## Readings and model

I want the effective mass and the source barrier of a short transistor channel from its currents and electron densities. The channel is a model silicon film with a (100) surface. I assume that electrons occupy one subband of the unprimed valleys, that this subband is parabolic and isotropic in the plane with a single mass $m$, and that there are $g_v=$ 2 equivalent valleys, each with two spin states.

Conventions: $x$ runs from source to drain, $q>0$ is the elementary charge, and $V>0$ is the drain voltage relative to the source. $J$ is the magnitude of the current per channel width. The subband edge has one maximum along $x$, the barrier top. Its height above the source Fermi level is $\Delta$. The density $n$ is the sheet density at the barrier top at $V=0$.

My premises for the transport are these:

- Electrons cross the channel without scattering.
- Each contact injects an equilibrium distribution at its own Fermi level and at the common temperature $T$.
- An electron crosses if its energy of motion along $x$ clears the barrier, and turns back otherwise.
- The drain voltage leaves $\Delta$ unchanged.
- Occupations at the barrier top follow the Boltzmann law. I return to this premise at the end.

The readings below are made for this exercise and rounded as data are. They imitate the output of a transport calculation at four gate settings, with $T=$ 300 K and $V=$ 0.05 V.

| Setting | $n$ (cm$^{-2}$) | $J$ (A/m) |
|---|---|---|
| 1 | 2.0 × 10¹⁰ | 1.68 |
| 2 | 4.0 × 10¹⁰ | 3.42 |
| 3 | 6.0 × 10¹⁰ | 5.05 |
| 4 | 8.0 × 10¹⁰ | 6.82 |

The stated errors are standard deviations, independent of one another:

- each current has its own random error of 1 %;
- all densities share one scale error of 1 %;
- the temperature is uncertain by 2 K;
- the drain voltage is uncertain by 0.0005 V.

**Problem.** Find the unidirectional thermal velocity $v_T$, the mass $m$ and the four barriers $\Delta_i$, and carry the errors of the readings through to them.

## What the current measures

I first need the mean $x$-velocity of the forward-moving half of an equilibrium gas. The kinetic energy is a sum of squares, so the Boltzmann factor splits into a factor for $v_x$ and a factor for the transverse motion. The transverse factor cancels between numerator and denominator:

$$v_T=\frac{\int_0^\infty v_x\,e^{-mv_x^2/2kT}\,dv_x}{\int_0^\infty e^{-mv_x^2/2kT}\,dv_x}=\frac{kT/m}{\sqrt{\pi kT/2m}}=\sqrt{\frac{2kT}{\pi m}}.\tag{1}$$

The number of transverse directions has dropped out, so the result is the same in one, two and three dimensions.

I check this through the mean speed, which does depend on dimension. In two dimensions the mean speed is $\sqrt{\pi kT/2m}$, and the mean of $\cos\varphi$ over the forward half-circle is $2/\pi$. In three dimensions the mean speed is $\sqrt{8kT/\pi m}$, and the mean cosine over the forward hemisphere is $1/2$. Both products equal (1). The velocity I need is therefore the forward $x$-component and not the mean speed.

At equilibrium half of the electrons move forward. The one-way particle flux is

$$\Phi_+=\frac n2\,v_T .\tag{2}$$

Now I apply the drain voltage. The forward states at the barrier top are still filled from the source, and $\Delta$ has not changed, so $\Phi_+$ stays as it is. The backward states are filled from the drain, whose Fermi level lies lower by $qV$. Their Boltzmann occupation is smaller by the factor $e^{-u}$ with

$$u=\frac{qV}{kT}.$$

The net current per width is the difference of the two fluxes times $q$:

$$J=\frac{q\,n\,v_T}{2}\left(1-e^{-u}\right).\tag{3}$$

Here $n$ has to be the density at zero drain voltage. Under bias the barrier top holds $n(1+e^{-u})/2$. Dividing $J/q$ by that density gives the average velocity $v_T\tanh(u/2)$, which lies below $v_T$ at every finite $u$.

## Velocity and mass

Solving (3) for the velocity gives one estimate per gate setting:

$$v_i=\frac{2J_i}{q\,n_i\,(1-e^{-u})}.\tag{4}$$

With $u=$ 1.93 the bracket is 0.855. The four estimates are 1.226 × 10⁵, 1.248 × 10⁵, 1.228 × 10⁵ and 1.244 × 10⁵ m/s.

The random errors are equal relative errors, so I give the logarithms equal weight. The value of $\ln v_T$ that minimises $\sum_i(\ln v_i-\ln v_T)^2$ is the mean of the $\ln v_i$. Hence $v_T$ is the geometric mean:

$$v_T=(v_1v_2v_3v_4)^{1/4}.\tag{5}$$

This gives $v_T=$ 1.236 × 10⁵ m/s. The sample standard deviation of the four logarithms, with 3 in the denominator, is 0.89 %. It is below the stated random error of a single current, so the scatter gives me no reason to enlarge that error.

Inverting (1) gives the mass:

$$m=\frac{2kT}{\pi v_T^2}.\tag{6}$$

In units of the free-electron mass $m_0$ I find $m/m_0=$ 0.1894. The factor $1/2$ in (2) matters here. Had I taken the one-way flux as $n v_T$, the inferred velocity would have been halved and the mass multiplied by 4.

## Barriers

The mass now fixes the density of states, and with it the barrier. At the barrier top, at $V=0$, I sum the Boltzmann occupation over the plane of wavevectors, with $2g_v$ states per cell of area $(2\pi)^2$:

$$n=\frac{2g_v}{(2\pi)^2}\int e^{-\Delta/kT-\hbar^2k_\parallel^2/2mkT}\,d^2k_\parallel=N e^{-\Delta/kT},\qquad N=\frac{g_v\,m\,kT}{\pi\hbar^2}.\tag{7}$$

Therefore

$$\Delta_i=kT\ln\frac{N}{n_i}.\tag{8}$$

With the mass from (6), $N=$ 4.09 × 10¹² cm$^{-2}$. The barriers for settings 1 to 4 are 137.5, 119.6, 109.1 and 101.7 meV.

## How the errors reach the mass

I work to first order and write $\delta$ for the error of a quantity. Let $\rho$ be the mean of the four relative current errors and $s$ the shared relative error of the density scale. The four current errors are independent, so the standard deviation of $\rho$ is half that of one current.

Combining (4), (5) and (6), apart from constants,

$$\ln m=\ln T-2\,\overline{\ln J}+2\,\overline{\ln n}+2\ln(1-e^{-u}),$$

where the bars denote means over the settings. The last term needs some care, because $u$ contains both voltage and temperature. Its differential follows from

$$\delta\ln(1-e^{-u})=\frac{\delta u}{e^u-1},\qquad \delta u=u\left(\frac{\delta V}{V}-\frac{\delta T}{T}\right).$$

With the abbreviation $a=u/(e^u-1)$ I get

$$\frac{\delta m}{m}=(1-2a)\frac{\delta T}{T}+2a\,\frac{\delta V}{V}-2\rho+2s.\tag{9}$$

At the present bias $a=$ 0.327. The temperature enters twice with opposite signs: directly through (6), and through the return flux from the drain.

For the velocity itself, (4) gives

$$\frac{\delta v_T}{v_T}=\rho-s-a\left(\frac{\delta V}{V}-\frac{\delta T}{T}\right),$$

and the standard deviation is 1.19 %.

## How the errors reach the barriers

Differentiating (8), and remembering that $N$ is proportional to $mT$, I have

$$\frac{\delta\Delta_i}{kT}=\frac{\Delta_i}{kT}\frac{\delta T}{T}+\frac{\delta m}{m}+\frac{\delta T}{T}-s.$$

I must not add the error of $m$ in quadrature to the others, since it contains the same $\delta T$ and the same $s$. I insert (9) first:

$$\frac{\delta\Delta_i}{kT}=\left(\frac{\Delta_i}{kT}+2-2a\right)\frac{\delta T}{T}+2a\,\frac{\delta V}{V}-2\rho+s.\tag{10}$$

The density scale enters the mass with coefficient 2 and the barrier with coefficient 1, because part of it cancels. Treating the errors of $m$ and $n$ as independent would have given $\sqrt5$ in place of 1.

The four terms in (9) and (10) are now independent, so their squares add. The table lists the size of each contribution for the mass and for setting 4.

| Source | Part of $\sigma_m/m$ (%) | Part of $\sigma_{\Delta_4}$ (meV) |
|---|---|---|
| temperature | 0.23 | 0.91 |
| drain voltage | 0.65 | 0.17 |
| currents | 1.0 | 0.26 |
| density scale | 2.0 | 0.26 |
| total | 2.34 | 0.995 |

The density scale supplies more than half of the variance of the mass. For the barrier of setting 4 the temperature supplies more than three quarters. The temperature coefficient in (10) grows with $\Delta_i$ while the other coefficients stay fixed, so the temperature share is larger still at the other settings.

The two results are also correlated. Multiplying (9) by (10) and averaging leaves the products of like terms:

$$\frac{\mathrm{cov}(m,\Delta_i)}{m\,kT}=(1-2a)\left(\frac{\Delta_i}{kT}+2-2a\right)\sigma_{\ln T}^2+4a^2\sigma_{\ln V}^2+4\sigma_\rho^2+2\sigma_s^2.$$

For setting 4 the correlation coefficient is 0.47. An overestimated mass thus tends to come with an overestimated barrier.

Differences between barriers are better determined. From (8),

$$\Delta_i-\Delta_j=kT\ln\frac{n_j}{n_i},$$

where the mass and the density scale have cancelled. Between settings 1 and 4 this is 35.8 meV with a standard deviation of 0.24 meV, which comes from the temperature.

## Would another drain voltage help?

The coefficient $1-2a$ in (9) suggests a way to remove the thermometer from the mass. It vanishes for

$$e^u=1+2u,$$

whose positive root is $u=$ 1.256, or $V=$ 0.0325 V at the given temperature. There the error of the temperature cancels to first order.

But the voltage coefficient $2a$ is then 1. If the voltage error stays at 0.0005 V, it contributes 1.54 % to the mass. That is more than temperature and voltage contribute together at 0.05 V. I drop the idea of cancelling the temperature.

Minimising the sum of both contributions is the better question. I keep the absolute voltage error and the relative current errors fixed and vary $u$ in

$$(1-2a)^2\left(\frac{\sigma_T}{T}\right)^2+\left(\frac{2}{e^u-1}\,\frac{q\sigma_V}{kT}\right)^2 .$$

A numerical search over $1<u<5$ puts the minimum at $V=$ 0.0713 V. The total error of the mass would go from 2.34 % to 2.29 %. The density scale, which no choice of $V$ reduces, sets a floor of 2.0 %.

The drain voltage $V$ is varied in the plot of the total relative error of the mass and its parts from voltage, temperature and density scale, with $T=$ 300 K, $\sigma_T=$ 2 K, $\sigma_V=$ 0.0005 V and errors of 1 % for each current and 1 % for the density scale held fixed. The voltage part falls steadily, while the temperature part vanishes at $V=$ 0.0325 V and then grows again. The total drops steeply at low voltage but is nearly flat beyond its minimum, where it stays above the density-scale floor.

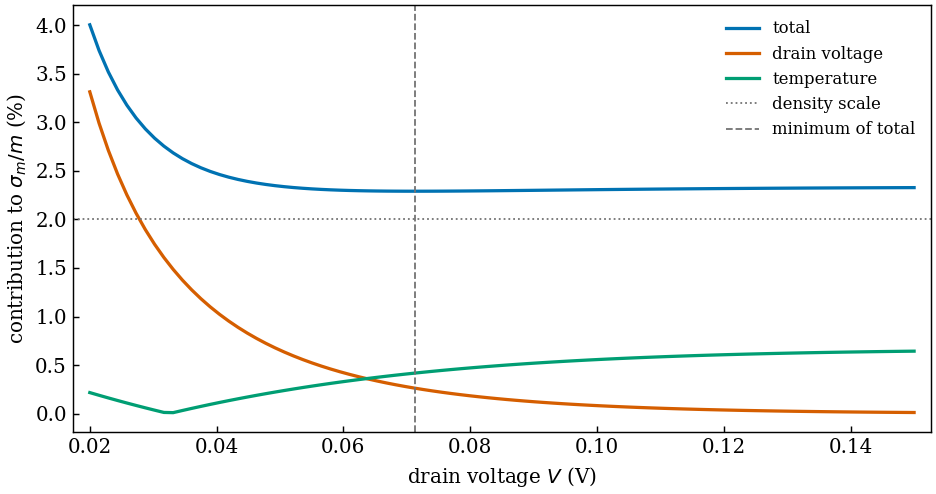

## Back to the Boltzmann premise

I can now test the premise with the inferred parameters. Let $z=e^{-\Delta/kT}$ and $w=e^{-u}$. For $z<1$ the Fermi occupation expands as

$$\frac{1}{z^{-1}e^{\epsilon}+1}=ze^{-\epsilon}-z^2e^{-2\epsilon}+\dots,$$

with $\epsilon$ the kinetic energy over $kT$. The second term is a Boltzmann gas at half the temperature. At fixed prefactor the density in two dimensions scales as $T$ and the one-way flux as $T^{3/2}$, so

$$n=N\left(z-\frac{z^2}{2}+\dots\right),\qquad \Phi_+=\frac{Nv_T}{2}\left(z-\frac{z^2}{2^{3/2}}+\dots\right).$$

The drain flux has $zw$ in place of $z$. Taking the difference and dividing by $n$, I find to first order in $z$

$$\frac{J}{qn}=\frac{v_T}{2}(1-w)\,(1+bz),\qquad b=\frac12-\frac{1+w}{2^{3/2}}.\tag{11}$$

Here $b=$ 0.0953, a positive number. Equation (4) therefore overestimates the velocity slightly, and (6) underestimates the mass. To this order $z_i=n_i/N$, and the corrected mass is $m(1+2b\bar z)$, where $\bar z$ is the mean of the four $z_i$. The mass rises by 0.23 %, which is below a fifth of its standard deviation.

The barriers change for two reasons. The larger mass raises $N$, and the $z^2$ term in the density raises $z$ at given $n$. Together,

$$\Delta_i\;\to\;\Delta_i+kT\left(2b\bar z-\frac{n_i}{2N}\right).\tag{12}$$

For setting 4 the shift is −0.19 meV, in magnitude below a quarter of the standard deviation.

## Result

With the correction included, the mass of the model film is $m=($0.190 ± 0.004$)\,m_0$. The unidirectional thermal velocity that belongs to it is 1.23 × 10⁵ m/s, with the relative error of 1.19 % found above. The barriers are:

| Setting | $\Delta_i$ (meV) | Standard deviation (meV) |
|---|---|---|
| 1 | 137.5 | 1.2 |
| 2 | 119.6 | 1.1 |
| 3 | 109.0 | 1.0 |
| 4 | 101.5 | 1.0 |

In the Boltzmann limit the mass and velocity follow from (3) without the valley number. It enters them through the correction $2b\bar z$, which is proportional to $1/g_v$ because $z_i=n_i/N$. The barriers depend on it already in the Boltzmann limit: by (7) and (8), a different valley number $g_v'$ would shift all four by the same $kT\ln(g_v'/g_v)$.